# Notes: which way does the 1/f³ corner move?

**Question.** A GaAs HEMT oscillator has a flicker corner of several MHz in its device current noise. I change one condition at a time: the flicker intensity, the mean of the impulse-sensitivity function, its harmonic content, the charge swing, the white noise of the tank, and the stationarity of the device noise. Which way, and by what factor, does the corner between the $1/f^3$ and $1/f^2$ phase-noise regions move?

## The result I predict from

A small current $i(t)$ injected into the tank node shifts the oscillator phase according to

$$\dot\varphi(t)=\frac{\Gamma(\omega_0 t)}{q_{\max}}\,i(t).$$

Here $\Gamma$ is the dimensionless, $2\pi$-periodic impulse-sensitivity function (ISF), $q_{\max}$ is the maximum charge swing at the node and $\omega_0$ is the carrier frequency. I work to first order in the noise, so $\Gamma$ is evaluated on the unperturbed cycle.

I use two-sided spectral densities and a positive offset $\omega<\omega_0$. The current noise is stationary, with

$$S_i(\omega)=S_w\left(1+\frac{\omega_{1f}}{|\omega|}\right),$$

so $\omega_{1f}$ is the frequency at which the flicker and white parts are equal.

I write $\Gamma(x)=\sum_k g_k e^{ikx}$. The autocorrelation of $\Gamma i$, averaged over one cycle, is the autocorrelation of $i$ multiplied by $\sum_k|g_k|^2e^{ik\omega_0\tau}$. Its Fourier transform is a sum of shifted copies of $S_i$. With $S_\varphi$ defined as $S_{\dot\varphi}/\omega^2$,

$$S_\varphi(\omega)=\frac{1}{q_{\max}^2\omega^2}\sum_k |g_k|^2\,S_i(\omega-k\omega_0).$$

The white part of every copy counts, and Parseval's theorem gives $\sum_k|g_k|^2=\Gamma_{\rm rms}^2$. The flicker part near zero frequency enters through $k=0$, where $g_0=\Gamma_{\rm dc}$ is the mean of $\Gamma$. Hence

$$S_\varphi(\omega)=\frac{S_w}{q_{\max}^2\omega^2}\left[\Gamma_{\rm rms}^2+\Gamma_{\rm dc}^2\frac{\omega_{1f}}{\omega}+\sum_{k\neq0}|g_k|^2\frac{\omega_{1f}}{|\omega-k\omega_0|}\right].$$

For $k\ne0$ the denominator $|\omega-k\omega_0|$ is at least $\omega_0-\omega$. The last sum is therefore at most $\Gamma_{\rm rms}^2\,\omega_{1f}/(\omega_0-\omega)$. I drop it on the premise $\omega_{1f}\ll\omega_0$ and check its size below. Two lines remain:

$$L_3=\frac{S_w\,\omega_{1f}\,\Gamma_{\rm dc}^2}{q_{\max}^2\,\omega^3},\qquad L_2=\frac{S_w\,\Gamma_{\rm rms}^2}{q_{\max}^2\,\omega^2}.$$

They cross at

$$\boxed{\;\omega_c=\omega_{1f}\left(\frac{\Gamma_{\rm dc}}{\Gamma_{\rm rms}}\right)^2\;}$$

Since $\Gamma_{\rm rms}^2-\Gamma_{\rm dc}^2$ is the variance of $\Gamma$ over the cycle, $\omega_c\le\omega_{1f}$.

For the predictions I use the same statement in decibels. At any fixed offset $\omega_c=\omega L_3/L_2$. If a change shifts the two lines by $\Delta_3$ and $\Delta_2$ decibels, then

$$10\log_{10}\frac{\omega_c'}{\omega_c}=\Delta_3-\Delta_2 .$$

So I ask of each change which line it moves.

## Baseline

My model oscillator has an assumed flicker corner $\omega_{1f}/2\pi=$ 5 MHz and an assumed carrier of 10 GHz. Its ISF is

$$\Gamma(x)=m+a\cos x,$$

with assumed values $m=$ 0.2 and $a=$ 1. All numbers below belong to this model. The averages are $\Gamma_{\rm dc}=m$ and $\Gamma_{\rm rms}^2=m^2+a^2/2$, so

$$r\equiv\frac{\omega_c}{\omega_{1f}}=\frac{m^2}{m^2+a^2/2}.$$

This gives $r=$ 0.0741 and a corner at 0.370 MHz.

Now the dropped sum. In the cases below the flicker corner is at most doubled, and no phase-noise corner lies above the flicker corner. Relative to $\Gamma_{\rm rms}^2$, the dropped sum is then at most 0.00100. It would add to the $1/f^2$ side of the balance, so it would lower each corner by no more than that fraction.

## Change 1: flicker intensity doubled

**Reasoning.** The white intensity $S_w$ stays fixed, so doubling the flicker part doubles $\omega_{1f}$. The $1/f^3$ line rises and the $1/f^2$ line stays. The corner must move up by the same factor as $\omega_{1f}$.

**Calculation.** The new corner is $2\omega_{1f}r$, or 0.741 MHz. The shift is $\Delta_3=$ 3.01 dB with $\Delta_2=0$.

## Change 2: mean of the ISF halved

**Reasoning.** I keep $a$ and halve $m$. The numerator of $r$ falls by a factor of 4, which pulls the corner down. The denominator contains $m^2$ too, so it also falls, and the corner drops by less than a factor of 4. The local exponent says the same:

$$\frac{d\ln\omega_c}{d\ln m}=2(1-r),$$

which lies below 2 for any nonzero $m$.

**Calculation.**

$$\frac{\omega_c'}{\omega_c}=\frac14\,\frac{m^2+a^2/2}{m^2/4+a^2/2}.$$

The ratio is 0.265, and the corner moves to 0.0980 MHz. The $1/f^3$ line drops by 6.02 dB and the $1/f^2$ line by 0.248 dB.

Reversing the sign of $m$ instead of halving it would leave the corner where it was, because $m$ enters through its square.

## Change 3: a second harmonic added to the ISF

**Reasoning.** I add $b\cos2x$, which has zero mean. The low-frequency flicker current still acts through $m$ alone, so the $1/f^3$ line stays. White noise around twice the carrier frequency now reaches the phase, so the $1/f^2$ line rises. The corner moves down, although no part of the phase noise has improved.

**Calculation.** The harmonics are orthogonal over a cycle, so

$$\Gamma_{\rm rms}^2=m^2+\frac{a^2}{2}+\frac{b^2}{2}.$$

For an assumed $b=$ 0.5 the corner falls to 0.301 MHz, a ratio of 0.812. The $1/f^2$ line rises by 0.904 dB.

## Change 4: charge swing doubled

**Reasoning.** I hold $\Gamma$ and the current noise fixed and double $q_{\max}$. Both lines carry the factor $1/q_{\max}^2$, so they drop together. The corner stays.

**Calculation.** $\Delta_3=\Delta_2=-20\log_{10}2$, which is a drop of 6.02 dB for each line. Their difference is zero, and the corner remains at 0.370 MHz.

## Change 5: white noise from the tank added

**Reasoning.** A tank loss now injects white current noise of intensity $\rho S_w$ at the same node. It is uncorrelated with the device noise and acts through the same $\Gamma$. It has no flicker part, so the $1/f^3$ line stays while the $1/f^2$ line rises. The corner moves down.

**Calculation.** The summed current noise is

$$S_w\left(1+\rho+\frac{\omega_{1f}}{|\omega|}\right)=(1+\rho)S_w\left(1+\frac{\omega_{1f}/(1+\rho)}{|\omega|}\right).$$

The boxed result applies with the flicker corner of the summed current:

$$\omega_c'=\frac{\omega_c}{1+\rho}.$$

With an assumed $\rho=$ 0.5 the corner is 0.247 MHz. The $1/f^2$ line rises by 1.76 dB.

## Change 6: device noise modulated within the cycle

**Reasoning.** Here I lift the premise of stationarity. Let the device current noise be $i(t)=(1+\mu\cos\omega_0t)\,i_s(t)$, where $i_s$ is stationary with the original spectrum. The phase equation then contains the product

$$\Gamma_{\rm eff}(x)=(m+a\cos x)(1+\mu\cos x),$$

and the boxed result holds with $\Gamma_{\rm eff}$ in place of $\Gamma$. Its mean is

$$\Gamma_{\rm eff,dc}=m+\frac{a\mu}{2}.$$

For positive $m$ and $a$, a positive $\mu$ weights the noise towards the part of the cycle where $\cos x$ is positive and raises the mean. A small negative $\mu$ lowers it. The rms value changes as well, so I check the sign of the net effect at small $\mu$:

$$\left.\frac{d\ln\omega_c}{d\mu}\right|_{\mu=0}=\frac{a}{m}(1-2r).$$

The baseline has $r<1/2$, so the slope is positive. The corner should rise for small positive $\mu$ and fall for small negative $\mu$.

**Calculation.** Expanding the product into harmonics gives

$$\Gamma_{\rm eff,rms}^2=\left(m+\frac{a\mu}{2}\right)^2+\frac{(a+m\mu)^2}{2}+\frac{a^2\mu^2}{8}.$$

I take an assumed modulation depth $|\mu|=$ 0.3:

- For positive $\mu$ the corner rises to 0.881 MHz, a ratio of 2.38.
- For negative $\mu$ it falls to 0.0274 MHz, a ratio of 0.0741.

In the second case the modulation cancels more than half of the mean. Full cancellation needs $\mu=-2m/a$, which is −0.400 here. At that value the $1/f^3$ line vanishes.

## Summary of the responses

| Change | Corner (MHz) | Ratio to baseline | $\Delta_3$ (dB) | $\Delta_2$ (dB) |
|---|---|---|---|---|
| Baseline | 0.370 | 1 | 0 | 0 |
| 1. Flicker doubled | 0.741 | 2 | 3.01 | 0 |
| 2. ISF mean halved | 0.0980 | 0.265 | −6.02 | −0.248 |
| 3. Second harmonic added | 0.301 | 0.812 | 0 | 0.904 |
| 4. Charge swing doubled | 0.370 | 1 | −6.02 | −6.02 |
| 5. Tank noise added | 0.247 | 0.667 | 0 | 1.76 |
| 6a. Positive modulation | 0.881 | 2.38 | 4.86 | 1.10 |
| 6b. Negative modulation | 0.0274 | 0.0741 | −12.0 | −0.739 |

Changes 2 and 3 both lower the corner, so I compare their total phase noise at an offset of 100 kHz. The total is proportional to $\Gamma_{\rm rms}^2+\Gamma_{\rm dc}^2\omega_{1f}/\omega$ at fixed $S_w$ and $q_{\max}$. Halving the mean lowers it by 4.01 dB. Adding the second harmonic raises it by 0.209 dB. The corner alone therefore does not tell whether the phase noise has fallen; the shifts of the two lines do.

The comparison of changes 2 and 3 is extended here from one offset to a range of offsets, with the total phase noise plotted relative to the baseline at fixed $S_w$ and $q_{\max}$, for $\omega_{1f}/2\pi=$ 5 MHz, a baseline mean $m=$ 0.2, $a=$ 1 and, in change 3, $b=$ 0.5. Each curve passes from its $\Delta_3$ at small offsets to its $\Delta_2$ at large ones. Halving the mean keeps the noise below the baseline and helps mostly at small offsets, while the second harmonic raises the noise, mostly at large offsets.

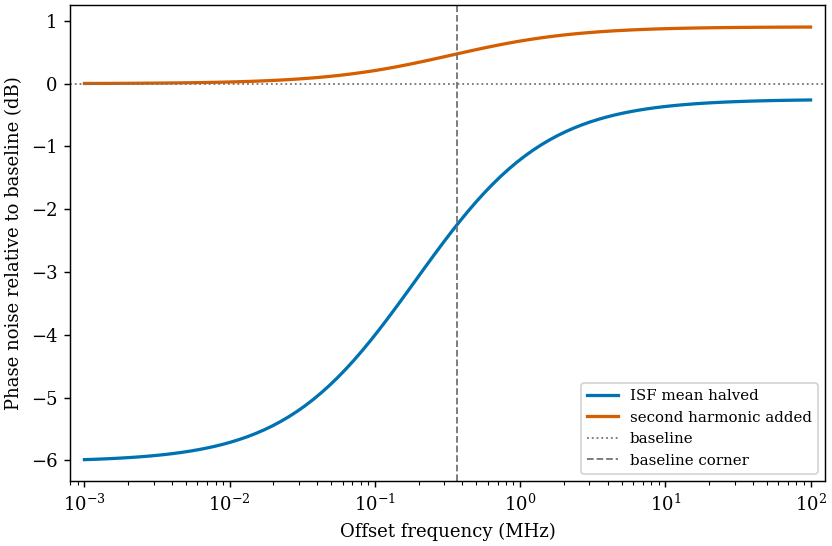

